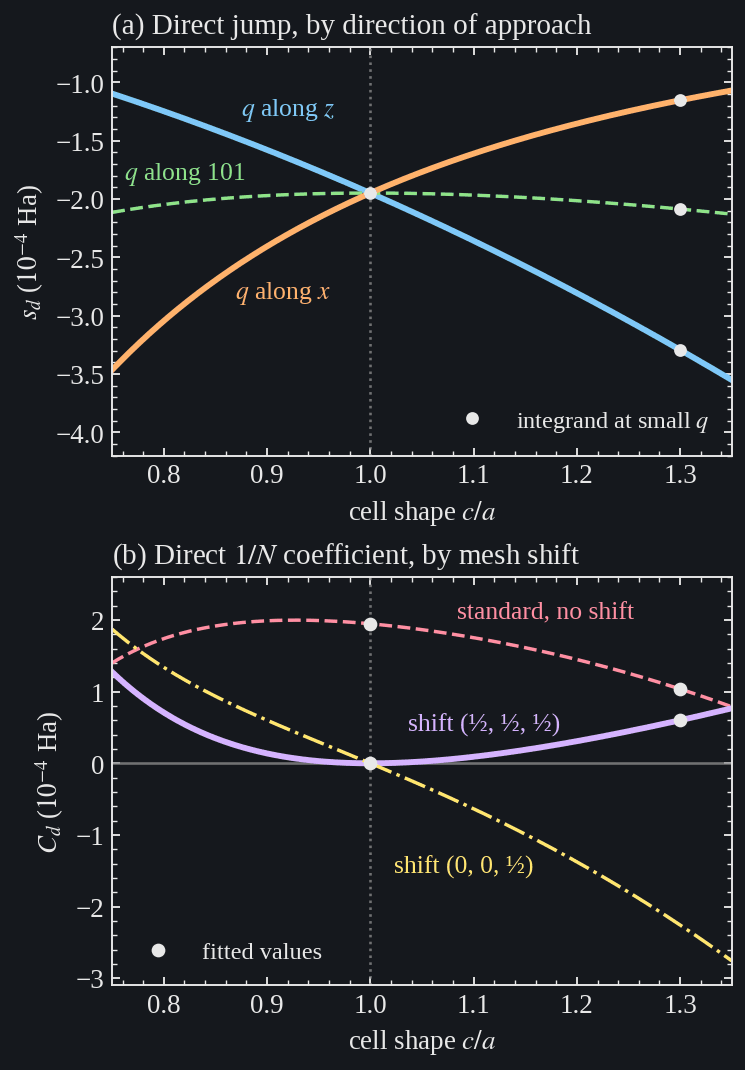

Why does one way of sampling a crystal lose its leading error when the unit cell is a cube, and regain it when the cell is stretched? Three readings at $c/a=1.3$ separate the two sources of that error.

The system is a model insulator with two sites per cell, stretched along $z$ with its hopping and orbital energies held fixed. The quantity computed is the direct part of its second-order (MP2) correlation energy per cell, averaged over a mesh of $N$ momentum transfers $q$. The leading error is $C_d/N$, with $C_d$ in panel (b). The standard mesh includes $q=0$, where the long-range Coulomb term is left out. Panel (a) shows what is lost there: $s_d$, the limit of the integrand as $q\to0$ minus the value used.

**Readings** (in $10^{-4}$ Ha, each good to about $\pm0.05$)

- Orange curve, panel (a): $s_d=-1.15$ for $q$ along $x$.
- Blue curve, panel (a): $s_d=-3.30$ for $q$ along $z$.
- Pink curve, panel (b): $C_d=+1.05$ for the standard mesh.

**Averaging over directions**

In this model the jump is the negative square of an expression linear in $\cos^2\vartheta$, where $\vartheta$ is the angle between $q$ and $z$:

$$s_d=-\left[\alpha+(\gamma-\alpha)\cos^2\vartheta\right]^2,\qquad \alpha^2=1.15,\quad \gamma^2=3.30 .$$

The form can be tested. Along 101, $\cos^2\vartheta=\tfrac12$, so the two readings predict $-[(\alpha+\gamma)/2]^2=-2.09$; compare the white point on the green curve.

Over a sphere, $\cos^2\vartheta$ averages to $\tfrac13$ and $\cos^4\vartheta$ to $\tfrac15$, which gives

$$\bar s_d=-\frac{8\alpha^2+4\alpha\gamma+3\gamma^2}{15}=-\frac{9.20+7.79+9.90}{15}=-1.79 .$$

**Separating the error**

Leaving out a constant $\bar s_d$ at one of $N$ points shifts the mesh average by $-\bar s_d/N$. The omitted point therefore contributes $+1.79$ to $C_d$. The pink curve lies well below that, and the difference is the quantity sought:

$$C_{\text{dir}}=1.05-1.79=-0.74 .$$

If all three readings err in the least favourable way, the average moves by $0.05$ and the pink value by another $0.05$, so $C_{\text{dir}}=-0.74\pm0.10$. The sign is secure.

This remainder comes from the part of the jump that varies with direction. Its average over a sphere is zero, but the mesh points around $q=0$ sample directions unevenly, and their sum doesn't reproduce that zero. On the standard mesh this error cancels about two fifths of the one from the omitted point.

Now read the purple curve at the same cell shape. Its mesh is shifted by half a step along all three axes and never lands on $q=0$, so the omitted-point term is absent. The whole height of the purple point is directional error, with the opposite sign to that on the standard mesh. This explains why pink and purple draw together towards the right edge: one is a difference of two errors, the other a single error with nothing to cancel it.

**Why the cube is special**

At $c/a=1$ the three curves in panel (a) meet. Cubic symmetry makes the jump the same in every direction, so there is no directional part to sample badly. The standard mesh keeps only the omitted-point error: the pink point in panel (b) has the height of the meeting point in (a), with its sign reversed. Both shifted meshes lose their $1/N$ term, leaving errors that fall faster, as $N^{-5/3}$.

The yellow curve shows that the crystal's symmetry is enough. A half-step shift along $z$ alone gives a mesh that isn't cubic, yet its coefficient also vanishes at $c/a=1$. The mesh's own symmetry appears in how the curves leave zero. Purple touches the line, because its cubic mesh cancels the first-order effect of a small stretch; yellow cuts straight through. By $c/a=1.3$ yellow is farther from zero than pink, so avoiding the troublesome point has made the leading direct error larger.